\section{Pi-section matching through a virtual resistance}

\subsection{Premises and conventions}

A pi-section has a shunt susceptance $B_1$ across port 1, a series reactance $X$ between the ports, and a shunt susceptance $B_2$ across port 2. Each branch is a single ideal inductor or capacitor, or is absent: an absent shunt branch has zero susceptance, and an absent series branch is a direct connection with $X=0$. The network operates at one angular frequency $\omega$. Phasors carry the time factor $e^{j\omega t}$ and have rms magnitudes, so a capacitor has $B>0$ as a shunt branch and an inductor has $X>0$ as a series branch.

Port 2 is terminated in a resistance $R_2>0$. The network matches $R_2$ to $R_1>0$ when the impedance seen at port 1 equals $R_1$. The signed end ratios are
\begin{equation}
q_1=B_1R_1,\qquad q_2=B_2R_2,
\label{eq:qdef}
\end{equation}
and the end quality factors are their magnitudes, $Q_1=|q_1|$ and $Q_2=|q_2|$. Write $R_>$ and $R_<$ for the larger and the smaller of $R_1$ and $R_2$, and $Q_>$ and $Q_<$ for the end quality factors at those terminations. If $R_1=R_2$, either assignment may be used.

\subsection{The matching conditions}

The parallel combination of $R_2$ and $B_2$ has the impedance
\begin{equation}
Z_2=\frac{1}{1/R_2+jB_2}=\frac{R_2}{1+jq_2}
=\frac{R_2}{1+q_2^2}\,(1-jq_2).
\label{eq:z2}
\end{equation}
The series branch adds $jX$, and the shunt branch at port 1 adds the admittance $jB_1$. The match therefore requires
\begin{equation}
jB_1+\frac{1}{jX+Z_2}=\frac{1}{R_1}.
\label{eq:match}
\end{equation}
The real part of $Z_2$ is positive, so the denominator in \eqref{eq:match} is nonzero. Moving $jB_1$ to the right and taking reciprocals gives the equivalent condition
\begin{equation}
jX+Z_2=\frac{1}{1/R_1-jB_1}=\frac{R_1}{1-jq_1}
=\frac{R_1}{1+q_1^2}\,(1+jq_1).
\label{eq:plane}
\end{equation}
Since $jX$ has no real part, the real parts of \eqref{eq:plane} require
\begin{equation}
\frac{R_1}{1+q_1^2}=\frac{R_2}{1+q_2^2}\equiv R_v .
\label{eq:rv}
\end{equation}
This common value is the virtual resistance. It is the series resistance into which each end transforms its termination. With \eqref{eq:rv}, the imaginary parts of \eqref{eq:plane} read $X-R_vq_2=R_vq_1$, so
\begin{equation}
X=R_v(q_1+q_2).
\label{eq:xsigned}
\end{equation}
Equations \eqref{eq:rv} and \eqref{eq:xsigned} together are equivalent to the match, because they are the real and imaginary parts of \eqref{eq:plane}.

Solving \eqref{eq:rv} for the magnitudes gives
\begin{equation}
Q_1=\sqrt{\frac{R_1}{R_v}-1},\qquad
Q_2=\sqrt{\frac{R_2}{R_v}-1}.
\label{eq:qends}
\end{equation}
Both roots are real if and only if $0<R_v\le R_<$. For $R_v<R_<$ both are positive, and both shunt branches are present.

If both shunt branches are capacitors, $q_1=Q_1$ and $q_2=Q_2$. Equation \eqref{eq:xsigned} then becomes
\begin{equation}
X=R_v(Q_1+Q_2)>0,
\label{eq:xsum}
\end{equation}
so the series branch is an inductor. The element values follow from $B_k=\omega C_k$ and $X=\omega L$:
\begin{equation}
C_1=\frac{Q_1}{\omega R_1},\qquad
C_2=\frac{Q_2}{\omega R_2},\qquad
L=\frac{R_v(Q_1+Q_2)}{\omega}.
\label{eq:elements}
\end{equation}
If the two shunt branches are of opposite kind, $q_1$ and $q_2$ have opposite signs, and \eqref{eq:xsigned} gives $|X|=R_v|Q_1-Q_2|$ instead. The sum in \eqref{eq:xsum} thus belongs to shunt branches of the same kind.

\subsection{The L-section as the lower limit}

At the end point $R_v=R_<$, equation \eqref{eq:qends} gives $Q_<=0$. The shunt branch at the smaller resistance vanishes. For $R_1\ne R_2$ an L-section remains, with its shunt branch across the larger resistance and the quality factor
\begin{equation}
Q_L=\sqrt{\frac{R_>}{R_<}-1}.
\label{eq:ql}
\end{equation}
For $R_1=R_2$ this end point is a direct connection with $Q_L=0$.

To compare a general pi-section with this limit, subtract the squares:
\begin{equation}
Q_>^2-Q_L^2=\frac{R_>}{R_v}-\frac{R_>}{R_<}
=\frac{R_>}{R_<}\left(\frac{R_<}{R_v}-1\right)
=(1+Q_L^2)\,Q_<^2 .
\label{eq:bound}
\end{equation}
The right-hand side is nonnegative and vanishes if and only if $Q_<=0$. Hence
\begin{equation}
Q_>\ge Q_L,
\label{eq:ineq}
\end{equation}
with equality if and only if $R_v=R_<$. The signs of $q_1$ and $q_2$ do not enter this argument, so the bound holds for every combination of inductors and capacitors that satisfies the match. It applies to the end with the larger resistance. The other factor, $Q_<$, starts from zero at the L-section limit.

Every value above the limit can be reached. For a chosen $Q_>>Q_L$, set
\begin{equation}
R_v=\frac{R_>}{1+Q_>^2}.
\label{eq:design}
\end{equation}
Since $1+Q_>^2>1+Q_L^2=R_>/R_<$, this gives $R_v<R_<$, and \eqref{eq:elements} supplies positive element values.

\subsection{Stored energy}

The same limit holds for a quality factor defined by energy. Let $P$ be the power delivered to $R_2$ and $W$ the time-averaged energy stored in the network, and define
\begin{equation}
Q_W=\frac{\omega W}{P}.
\label{eq:qwdef}
\end{equation}
The network is lossless and its input impedance is $R_1$, so the port voltages satisfy $P=V_1^2/R_1=V_2^2/R_2$. The series current $I$ flows into $Z_2$, whose real part is $R_v$, so
\begin{equation}
P=I^2R_v .
\label{eq:power}
\end{equation}
The reactive powers of the three branches then have the magnitudes
\begin{equation}
V_1^2|B_1|=Q_1P,\qquad V_2^2|B_2|=Q_2P,\qquad
I^2|X|=|q_1+q_2|\,P .
\label{eq:reactive}
\end{equation}
The mean energy of an inductor is $LI^2/2$, and that of a capacitor with voltage $V$ is $CV^2/2$. In both cases this is the magnitude of the reactive power divided by $2\omega$. Summing the three branches gives
\begin{equation}
Q_W=\frac{Q_1+Q_2+|q_1+q_2|}{2}.
\label{eq:qw}
\end{equation}
For shunt branches of the same kind, $|q_1+q_2|=Q_1+Q_2$, and therefore $Q_W=Q_1+Q_2$. For shunt branches of opposite kind, $|q_1+q_2|=|Q_1-Q_2|$, and $Q_W$ is the larger of $Q_1$ and $Q_2$, which is $Q_>$ by \eqref{eq:qends}. In both cases
\begin{equation}
Q_W\ge Q_>\ge Q_L .
\label{eq:qwbound}
\end{equation}
At the L-section limit, where $Q_<=0$, equation \eqref{eq:qw} gives $Q_W=Q_L$. A pi-section can therefore raise either measure, $Q_>$ or $Q_W$, above the L-section value, and can lower neither below it.

\subsection{Illustration: a plasma deposition generator}

Consider a model output network of a plasma deposition generator at $27.12\,\mathrm{MHz}$. The power stage is to see an assumed load resistance $R_1=10\,\Omega$, and the output line presents $R_2=50\,\Omega$. The delivered power is $P=500\,\mathrm{W}$. Both shunt branches are capacitors, and the chosen quality factor at the line end is $Q_2=4$.

Here $R_>=R_2$ and $R_<=R_1$, so \eqref{eq:ql} gives $Q_L=2$. The chosen $Q_2$ exceeds this value, as the design requires. From \eqref{eq:design} and \eqref{eq:qends},
\begin{equation}
R_v=\frac{R_2}{1+Q_2^2}=2.94\,\Omega,\qquad
Q_1=\sqrt{\frac{R_1}{R_v}-1}=1.55.
\end{equation}
The series reactance is
\begin{equation}
X=R_v(Q_1+Q_2)=16.3\,\Omega .
\end{equation}
The elements follow from \eqref{eq:elements} and the series current from \eqref{eq:power}. The L-section between the same terminations has $R_v=R_1$, $Q_1=0$ and $Q_2=Q_L$ in the same formulas.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & L-section & Pi-section \\
\hline
$R_v$ ($\Omega$) & 10 & 2.94 \\
$C_1$ (pF) & absent & 909 \\
$L$ (nH) & 117 & 95.8 \\
$C_2$ (pF) & 235 & 469 \\
$I$ (A, rms) & 7.07 & 13.0 \\
$Q_W$ & 2 & 5.55 \\
\hline
\end{tabular}
\end{center}

The match can be followed from the line towards the power stage. The line resistance in parallel with $C_2$ gives $Z_2=(2.94-j\,11.8)\,\Omega$. Adding $jX$ gives $(2.94+j\,4.56)\,\Omega$. The reciprocal is an admittance of $(100-j\,155)\,\mathrm{mS}$. The susceptance of $C_1$ cancels its imaginary part, and the input resistance is $10\,\Omega$.

In this model the pi-section needs a smaller inductance than the L-section but carries a larger series current. By \eqref{eq:power} and \eqref{eq:rv}, the current ratio is $\sqrt{R_1/R_v}=\sqrt{1+Q_1^2}=1.84$. The stored-energy factor rises from $2$ to $5.55$.

The plot below shows $Q_1$, $Q_2$ and $Q_W$ against the virtual resistance for capacitive shunt branches, with $R_1=10\,\Omega$ and $R_2=50\,\Omega$ held fixed. As $R_v$ rises to $R_1$, $Q_1$ falls to zero, while $Q_2$ and $Q_W$ come down to meet at the L-section value $Q_L=2$.

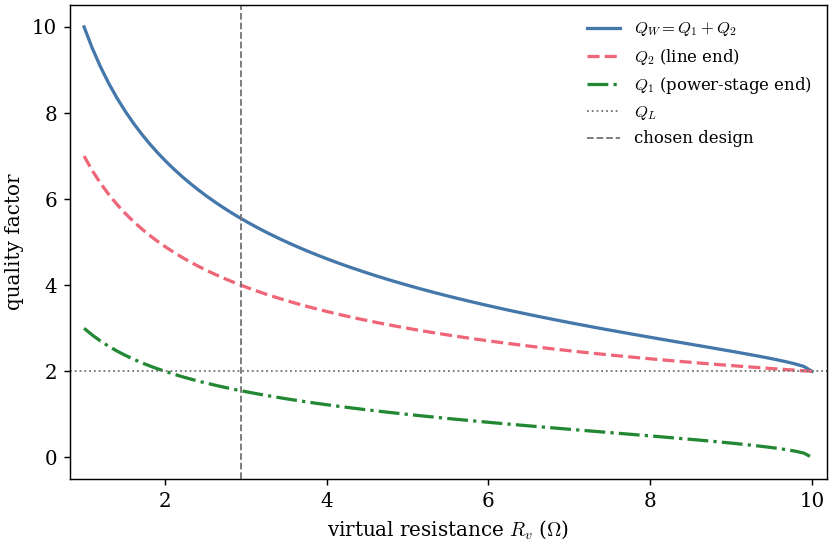

